Dear Marta,

You plot $1/k$ of a silicon molecular dynamics cell against $1/L$ and extend the line to $1/L=0$. Its height there (the intercept) and its slope respond differently to changes in the cell. The question is this: how do the intercept, the slope and the value of $k$ at one fixed length respond if

1. extra scattering halves the phonon mean free path,
2. the cold thermostat absorbs half of the phonons that reach it, not all,
3. softer springs lower all group speeds to 4/5,
4. the temperature difference is read inside the cell, not at the thermostats,
5. the single mean free path is replaced by two?

Each change starts afresh from the same reference cell.

## The line and its premises

Let $L$ be the distance between the facing surfaces of the hot and cold thermostats, at $T_1$ and $T_2$, and $q$ the steady heat flux from hot to cold. I define $k=qL/(T_1-T_2)$. The phonons are gray: one heat capacity per volume $C$, one speed $v$, one mean free path $\Lambda$, all independent of temperature and direction. Temperatures are counted from a common reference.

With $x$ running from hot to cold and $\mu$ the cosine of the angle to $x$, the phonon intensity per solid angle obeys

$$\mu\Lambda\frac{\partial I}{\partial x}=-\left(I-\frac{Cv}{4\pi}T\right).$$

A linear temperature profile solves it with

$$I=\frac{Cv}{4\pi}\left(T-\mu\Lambda\frac{dT}{dx}\right).$$

Integrating $\mu I$ over all directions gives Fourier's law, $q=-k_0\,dT/dx$, with $k_0=Cv\Lambda/3$. Integrating over each half of the directions gives the fluxes towards the cold and the hot side,

$$J^{\pm}=\frac{Cv}{4}T\pm\frac q2 .$$

A thermostat of emissivity $e$ absorbs the fraction $e$ of the flux that reaches it, returns the rest, and emits $e\,CvT_w/4$ at its own temperature $T_w$. I balance the total flux at each wall, not each direction separately; this is the Marshak condition. At the hot wall it reads

$$J^+=e_1\frac{Cv}{4}T_1+(1-e_1)J^- .$$

Inserting $J^\pm$ gives the temperature jump between thermostat and phonons:

$$T_1-T(0)=\frac{4q}{Cv}\left(\frac1{e_1}-\frac12\right).$$

The cold wall gives the same expression with $e_2$ for $T(L)-T_2$. The two jumps and the drop $qL/k_0$ in between add up to $T_1-T_2$, so

$$q=\frac{Cv}{4}\,\frac{T_1-T_2}{\dfrac{3L}{4\Lambda}+\dfrac1{e_1}+\dfrac1{e_2}-1}.$$

In your plot this is a straight line:

$$\frac1k=\frac{3}{Cv\Lambda}+\frac{4}{Cv}\left(\frac1{e_1}+\frac1{e_2}-1\right)\frac1L .$$

For black walls, $e_1=e_2=1$, it becomes $k=k_0/(1+4\Lambda/3L)$. Each jump then equals the temperature drop over an extra length $2\Lambda/3$ of material.

The slope does not contain $\Lambda$, and the intercept does not contain the emissivities. Most of the answers follow from this.

## The reference cell

For the bulk limit I take the compiled conductivity of silicon, $k_0=$ 130 W/(m K) (Ioffe Institute, temperature not stated). I add an assumed atom density of 5 × 10²² cm⁻³ and an assumed gray speed of 6000 m/s. Classical harmonic atoms have $C=3nk_B$, with $n$ the atom density, here 2.07 J/(cm³ K). The model's mean free path is therefore $\Lambda=3k_0/(Cv)=$ 31.4 nm.

With black walls the intercept is 0.00769 m K/W and the slope is 3.22 × 10⁻¹⁰ m² K/W. At the comparison length $L=$ 100 nm the cell gives $k=$ 91.6 W/(m K). All numbers below belong to this model.

## 1. Half the mean free path

**Reasoning.** Let additional scattering centres halve $\Lambda$ and leave $C$ and $v$ alone. The interior resists twice as strongly, so the intercept doubles. The slope describes how fast the thermostats can exchange energy with the phonons, which depends on $C$ and $v$, so it stays. The new line is parallel to the old one and lies above it. At finite $L$ one part of the resistance doubles and the other does not, so $k$ falls, but by less than half.

**Calculation.** The ratio of new to old conductivity is

$$\frac{k'}{k}=\frac{1+4\Lambda/3L}{2+4\Lambda/3L},$$

with $\Lambda$ the old mean free path. At 100 nm this is 0.587, and $k$ drops to 53.8 W/(m K).

## 2. A weaker cold thermostat

**Reasoning.** Set $e_2=1/2$ and keep $e_1=1$. Nothing changes between the walls, so the intercept stays and your extrapolation still returns $k_0$. The exchange at the cold wall is harder, so the slope rises and $k$ at finite length falls. The profile becomes lopsided: the cold jump takes a larger share of the total difference. The flux drops, and the hot jump, proportional to it, shrinks.

**Calculation.** The bracket in the slope goes from 1 to $1+2-1=2$, so the slope doubles. At 100 nm, $k$ becomes 70.8 W/(m K), which is 0.772 of the reference. The factor $1/e_2-1/2$ goes from 1/2 to 3/2, so at equal flux the cold jump triples. At a fixed thermostat difference, each jump took 14.8 percent of it before. Now the cold jump takes 34.2 percent and the hot one 11.4 percent.

## 3. Softer springs

**Reasoning.** Multiply all harmonic force constants by 16/25 at fixed masses and atom positions. Squared frequencies scale with the force constants, so frequencies and group speeds fall to 4/5. The classical $C$ stays. I also hold the scattering time $\tau=\Lambda/v$ fixed, as a premise of this comparison. Slower phonons carry less energy to and from the walls, so the slope rises. In the interior they are slower and also travel less far between collisions, so the intercept rises more strongly.

**Calculation.** The slope scales as $1/v$ and grows by 5/4. The intercept is $3/(Cv^2\tau)$ and grows by 25/16. At finite length the ratio $k'/k$ must therefore lie between 16/25 and 4/5. At 100 nm it is 0.680, with $k=$ 62.3 W/(m K). The extra length per wall, $2\Lambda/3$, shrinks to 4/5 of its former value.

## 4. Temperatures read inside the cell

**Reasoning.** Keep the cell as it is, but divide the flux by the gradient of the linear profile between the walls. The jumps drop out of the reading. They were the source of the slope, so the slope must vanish and the apparent conductivity must rise.

**Calculation.** The interior gradient has magnitude $q/k_0$, so the reading is $k_0$ at every length. At 100 nm it exceeds the thermostat-based value by the factor $1+4\Lambda/3L=$ 1.42. The flux itself has not changed.

## 5. Two mean free paths

**Reasoning.** Give one tenth of the heat capacity a mean free path $5\Lambda$ and nine tenths $5\Lambda/9$, both at speed $v$. Each group then contributes $k_0/2$ in bulk, so the true limit is unchanged. Let the groups exchange no energy with each other and meet black walls. Each has its own straight line, $R_i=r_i+s_iu$ with $u=1/L$, and the two conduct in parallel:

$$\frac1k=f(u)=\frac{R_aR_b}{R_a+R_b},\qquad f''=-\frac{2(s_ar_b-s_br_a)^2}{(R_a+R_b)^3}.$$

The ratio $s_i/r_i=4\Lambda_i/3$ differs between the groups, so $f''<0$ and the plot bends downwards. A straight line through two points of such a curve, extended to $u=0$, ends above it. The extrapolated conductivity is therefore too low.

Longer cells reduce the error. For lengths $L$ and $L/2$ the extrapolated intercept is $2f(u)-f(2u)$. Its derivative, $2[f'(u)-f'(2u)]$, is positive, so the intercept sinks towards the true one as $u$ decreases.

**Calculation.** The conductivity is now

$$k=\frac{k_0}{2}\left[\frac1{1+20\Lambda/3L}+\frac1{1+20\Lambda/27L}\right].$$

At 100 nm it is 73.8 W/(m K), or 0.805 of the reference. Extrapolating from 50 and 100 nm gives 105 W/(m K). Extrapolating from 200 and 400 nm gives 123 W/(m K). The true limit is still 130 W/(m K).

## The answers together

The last column is $k$ at 100 nm divided by the reference value.

| Change | Intercept | Slope | $k'/k$ |
|---|---|---|---|
| 1. Half the mean free path | × 2 | unchanged | 0.587 |
| 2. Cold emissivity 1/2 | unchanged | × 2 | 0.772 |
| 3. Speeds × 4/5, fixed $\tau$ | × 25/16 | × 5/4 | 0.680 |
| 4. Interior gradient | unchanged | 0 | 1.42 |
| 5. Two mean free paths | true limit unchanged | depends on $L$ | 0.805 |

Among these five changes, a parallel shift of the line identifies the extra scattering. A steeper line through the same intercept identifies the weaker thermostat. A bend identifies the second mean free path, and in that case the pair of longer cells gives the better estimate of $k_0$.

$1/k$ is plotted here against $1/L$ for the reference cell and for changes 1, 2 and 5, all with $C=$ 2.07 J/(cm³ K) and $v=$ 6000 m/s. Halving the mean free path shifts the line upwards in parallel, while the weaker cold thermostat turns it about its intercept. With two mean free paths the curve starts from that same intercept, rises steeply and bends downwards.

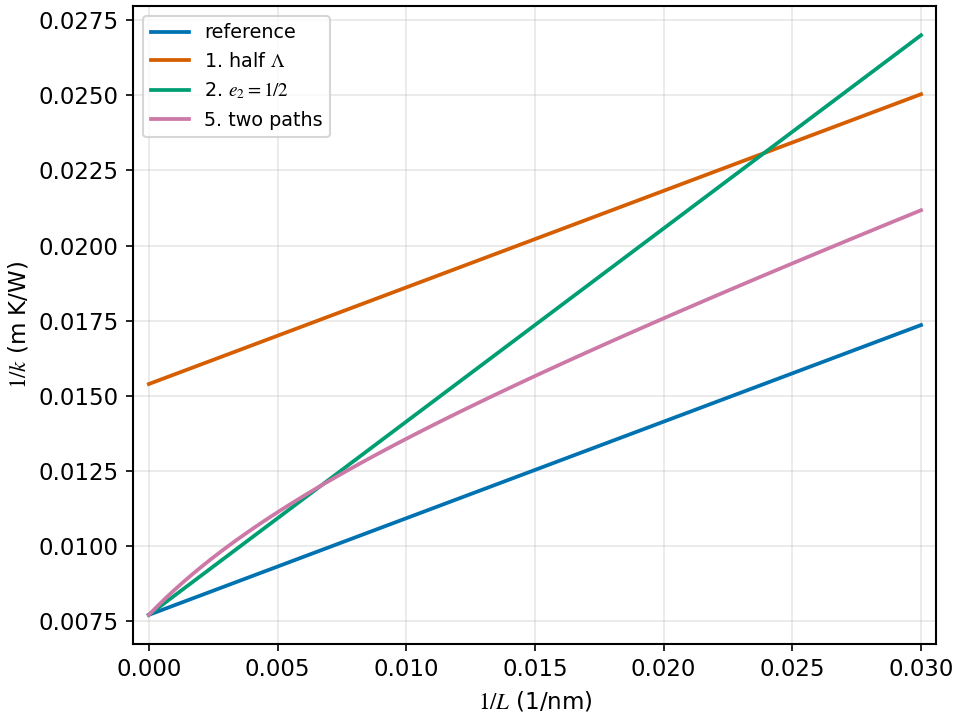

Henrik